# Apparent activation energy of a Langmuir–Hinshelwood reaction

## Question (20 marks)

An alcohol A and an amine B adsorb molecularly on a model Al₂O₃ surface. Both compete for one kind of site, and each molecule occupies one site. Adsorbed neighbours react with the rate per site

$$r = k\,\theta_A\theta_B ,$$

where $\theta_A$ and $\theta_B$ are the fractions of sites covered by A and B. Adsorption is in quasi-equilibrium with an ideal gas mixture, and the product occupies no sites.

Define the apparent activation energy at fixed partial pressures $p_A$, $p_B$ and the activation energy of the surface step by

$$E_{app} = RT^2\left(\frac{\partial \ln r}{\partial T}\right)_{p_A,p_B}, \qquad E = RT^2\,\frac{d\ln k}{dT}.$$

$H_A$ and $H_B$ are the molar enthalpies of adsorption, negative for exothermic adsorption. Logarithms are taken of numerical values in fixed units.

Show by two independent methods that

$$\boxed{E_{app} = E + (1-2\theta_A)H_A + (1-2\theta_B)H_B}$$

State what each method assumes, and apply the result near equal coverage at 500 K.

## (a) First derivation: differentiating the isotherm (5 marks)

Let $\theta_* = 1-\theta_A-\theta_B$ be the fraction of empty sites. Langmuir adsorption equilibrium requires

$$\theta_A = K_A p_A\,\theta_*, \qquad \theta_B = K_B p_B\,\theta_* .$$

Inserting these into the site balance $\theta_*+\theta_A+\theta_B=1$ gives

$$\theta_* = \frac{1}{D}, \qquad D = 1+K_Ap_A+K_Bp_B ,$$

$$\theta_A = \frac{K_Ap_A}{D}, \qquad \theta_B = \frac{K_Bp_B}{D}.$$

The logarithm of the rate is therefore

$$\ln r = \ln k + \ln(K_Ap_A) + \ln(K_Bp_B) - 2\ln D .$$

The van 't Hoff equation gives the temperature dependence of the equilibrium constants:

$$RT^2\,\frac{d\ln K_i}{dT} = H_i, \qquad i = A, B.$$

At fixed pressures, the denominator then contributes

$$RT^2\,\frac{\partial\ln D}{\partial T} = \frac{K_Ap_AH_A+K_Bp_BH_B}{D} = \theta_AH_A+\theta_BH_B .$$

Differentiating all four terms of $\ln r$ yields

$$E_{app} = E + H_A + H_B - 2(\theta_AH_A+\theta_BH_B).$$

Collecting the terms in $H_A$ and $H_B$ gives the boxed result.

## (b) Second derivation: ensemble average over a pair of sites (7 marks)

This route starts from partition functions and derives both the coverages and the rate law.

**Weights of one site.** Let $q_i(T)$ be the partition function of a site occupied by $i$, relative to an empty site. Let $\mu_i$ be the molar chemical potential in the gas and $\lambda_i = e^{\mu_i/RT}$. The states empty, A and B then have the statistical weights $1$, $z_A$ and $z_B$, with $z_i = q_i\lambda_i$.

The molar energy of the adsorbed species is $U_i = RT^2\,d\ln q_i/dT$. For the gas, with molar enthalpy $H_i^{g}$, the Gibbs–Helmholtz equation gives

$$RT^2\left(\frac{\partial\ln\lambda_i}{\partial T}\right)_{p_i} = -H_i^{g}.$$

A localized adsorbate is assigned no volume, so its enthalpy equals its energy. Hence

$$RT^2\left(\frac{\partial\ln z_i}{\partial T}\right)_{p_i} = U_i - H_i^{g} = H_i .$$

**Weights of a pair.** Without lateral interactions, the nine states of two neighbouring sites have product weights, and their sum is

$$\Xi_2 = (1+z_A+z_B)^2 .$$

Assign to each pair state $s$ the enthalpy $h_s$, the sum of the adsorption enthalpies of its occupants. Its weight $w_s$ obeys $RT^2\,\partial\ln w_s/\partial T = h_s$. Consequently

$$RT^2\,\frac{\partial\ln\Xi_2}{\partial T} = \sum_s \frac{w_s}{\Xi_2}\,h_s = \langle h\rangle .$$

Each of the two sites holds A with probability $\theta_A = z_A/(1+z_A+z_B)$ and B with probability $\theta_B = z_B/(1+z_A+z_B)$. The average is thus

$$\langle h\rangle = 2\theta_AH_A+2\theta_BH_B .$$

**Rate.** Let $q^\ddagger$ be the partition function of the activated complex on two sites, relative to two empty sites and with the reaction coordinate removed. With $c$ neighbours per site and unit transmission coefficient, transition-state theory gives

$$r = c\,\frac{k_BT}{h}\,\frac{q^\ddagger\lambda_A\lambda_B}{\Xi_2}.$$

Here $h$ without index is Planck's constant. The weight of the activated complex is left out of $\Xi_2$. Since $\theta_A\theta_B = q_Aq_B\lambda_A\lambda_B/\Xi_2$, this is the rate law $r=k\theta_A\theta_B$ with

$$k = c\,\frac{k_BT}{h}\,\frac{q^\ddagger}{q_Aq_B}.$$

With $U^\ddagger = RT^2\,d\ln q^\ddagger/dT$, the activation energy of the surface step is

$$E = RT + U^\ddagger - U_A - U_B .$$

**Temperature derivative.** Differentiating the rate at fixed pressures gives

$$E_{app} = RT + U^\ddagger - H_A^{g} - H_B^{g} - \langle h\rangle .$$

Now replace $RT+U^\ddagger$ by $E+U_A+U_B$ and use $U_i-H_i^{g}=H_i$:

$$E_{app} = E + H_A + H_B - \langle h\rangle .$$

Substituting $\langle h\rangle$ gives the boxed result again. In this form, $H_A+H_B$ is the enthalpy of the reactive pair AB, and $\langle h\rangle$ is the mean enthalpy of all pairs.

## (c) What each route assumes (3 marks)

| Point | First derivation | Second derivation |
|---|---|---|
| Coverages | Langmuir isotherm taken as premise | derived from site weights |
| Rate law | $r=k\theta_A\theta_B$ taken as premise | derived for independent sites |
| Rate constant | any differentiable $k(T)>0$ | transition-state theory |
| Adsorption enthalpy | van 't Hoff equation | partition functions and Gibbs–Helmholtz equation |

Both routes assume equivalent sites, one site per molecule, adsorption in quasi-equilibrium, fixed partial pressures of ideal gases, and a product that occupies no sites. Neither requires $E$, $H_A$ or $H_B$ to be independent of temperature, because the result is a derivative at one temperature.

## (d) Application near equal coverage (5 marks)

**Rearrangement.** With $\theta_*=1-\theta_A-\theta_B$, the result can be written as

$$E_{app} = E + \theta_*(H_A+H_B) - (\theta_A-\theta_B)(H_A-H_B).$$

At equal coverage the last term vanishes, and the empty fraction alone weights the sum of the adsorption enthalpies. If the surface is also full, $E_{app}=E$.

**Data.** The partial pressures are 100 Pa of alcohol and 10 Pa of amine. The model has these assumed parameters:

- equilibrium constants at 500 K: $K_A$ = 0.04 Pa⁻¹ and $K_B$ = 0.45 Pa⁻¹;
- adsorption enthalpies: $H_A$ = −90 kJ/mol and $H_B$ = −110 kJ/mol;
- activation energy of the surface step: $E$ = 120 kJ/mol.

**Coverages and apparent energy.** The isotherm gives $\theta_A$ = 0.421, $\theta_B$ = 0.474 and $\theta_*$ = 0.105. The two adsorption terms are

- alcohol: $(1-2\theta_A)H_A$ = −14.2 kJ/mol;
- amine: $(1-2\theta_B)H_B$ = −5.79 kJ/mol.

Adding them to $E$ gives

**$E_{app}$ = 100 kJ/mol.**

Both coverages are below one half, so both exothermic adsorption terms lower the apparent energy below $E$.

**Change with temperature.** Now take $E$, $H_A$ and $H_B$ as independent of temperature. For a single site, let $\eta$ equal $0$, $H_A$ or $H_B$ when the site is empty, holds A or holds B. Its mean is $\langle\eta\rangle=\theta_AH_A+\theta_BH_B$. Since $RT^2\,\partial\theta_i/\partial T=\theta_i(H_i-\langle\eta\rangle)$,

$$\left(\frac{\partial E_{app}}{\partial T}\right)_{p_A,p_B} = -\frac{2}{RT^2}\left(\langle\eta^2\rangle-\langle\eta\rangle^2\right).$$

The bracket is a variance. It is positive here because empty and occupied sites have different values of $\eta$ and nonzero probabilities. Thus $E_{app}$ falls as the temperature rises. At 500 K the slope is −1.00 kJ/(mol K).

The rate has its maximum where the falling $E_{app}$ passes through zero:

$$E = -(1-2\theta_A)H_A-(1-2\theta_B)H_B .$$

Solving this condition with the integrated van 't Hoff equation,

$$K_i(T)=K_i(T_0)\exp\left[-\frac{H_i}{R}\left(\frac1T-\frac1{T_0}\right)\right],$$

where $T_0$ = 500 K, gives a maximum at 559 K in this model.

| Temperature (K) | $\theta_A$ | $\theta_B$ | $\theta_*$ | $E_{app}$ (kJ/mol) |
|---|---|---|---|---|
| 500 | 0.421 | 0.474 | 0.105 | 100 |
| 559 | 0.243 | 0.165 | 0.592 | 0 |

Between the two rows, both coverages fall and the empty fraction rises. The weights $1-2\theta_A$ and $1-2\theta_B$ of the exothermic enthalpies therefore grow until their sum cancels $E$.

The apparent activation energy $E_{app}$ is plotted against temperature at fixed pressures of 100 Pa of alcohol and 10 Pa of amine, with $E$ = 120 kJ/mol, $H_A$ = −90 kJ/mol and $H_B$ = −110 kJ/mol held constant. It starts above $E$ on the cold side, falls throughout and crosses zero at the rate maximum, beyond which it is negative.

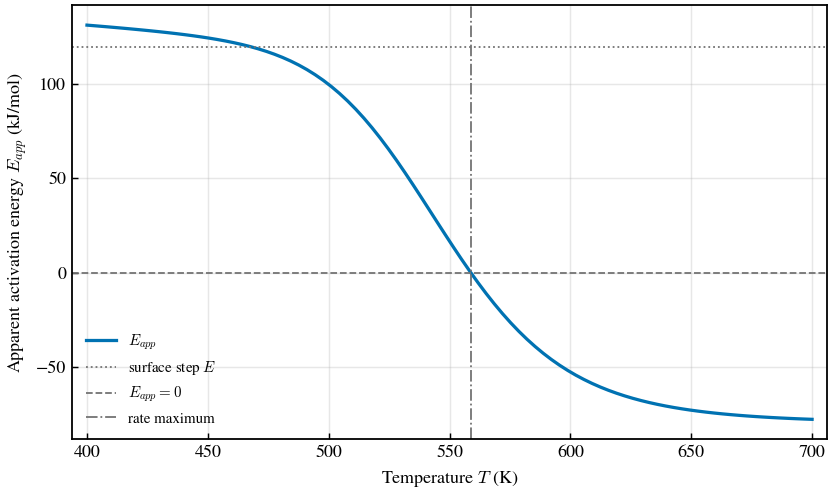

